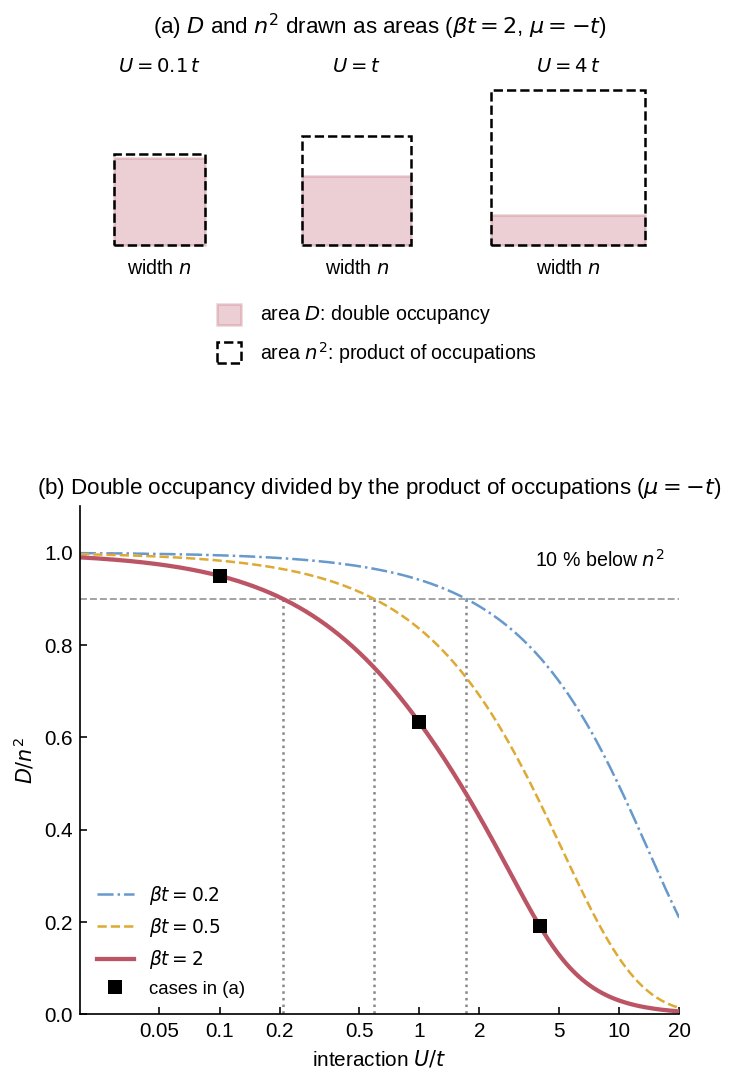

Two-site Hubbard model, exact thermal averages, $\mu=-t$ (half filling is at $\mu=0$). How far does $D\approx n^2$ carry, with $D$ the double occupancy per site and $n$ the occupation per site and spin?

Followed the three dotted lines in (b) down to the axis and multiplied each $U/t$ by its own $\beta t$. The feet are spread over nearly a decade, but the products all fall between 0.3 and 0.4. So $\beta U$ sets the range, roughly. Why does it still work at $\beta t=2$, where hopping is anything but a small correction?

Quick sum for the solid curve, first order in $U$. At $U=0$ the bonding level sits exactly at the chemical potential, so its filling per spin is $f=\tfrac12$. The antibonding level, $2t$ higher, has filling $1/(e^4+1)\approx0.02$; drop it.

- Thermal part: two electrons in the bonding orbital repel with $U/2$, which makes the pair rarer than $f^2$ by the fraction $\beta(U/2)(1-f)^2=\beta U/8$. At $\beta t=2$ this is $U/4t$.
- Virtual part: the pair state mixes in the doubly filled antibonding orbital, which lowers its double occupancy by a further fraction $U/4t$.

Together:

$$1-\frac{D}{n^2}\approx\frac{U}{4t}+\frac{U}{4t}=\frac{U}{2t}.$$

A 10 % loss then needs $U\approx0.2\,t$, and the leftmost dotted line stands there. The thermal part alone would have put it at $0.4\,t$, where the solid curve is already clearly under the dashed line. So at this temperature half of the initial loss is not thermal at all, and the near-constant $\beta U$ is no exact scaling law.

**To use:** $D=n^2$ to within 10 % for $\beta U\lesssim0.3$, for the three temperatures drawn, $\beta t=0.2$ to 2, at this $\mu$.

Take $n$ at the actual $U$. In (a) the dashed square grows from $U=0.1\,t$ to $U=t$ while the shaded area hardly changes: most of that drop in the ratio comes from its denominator.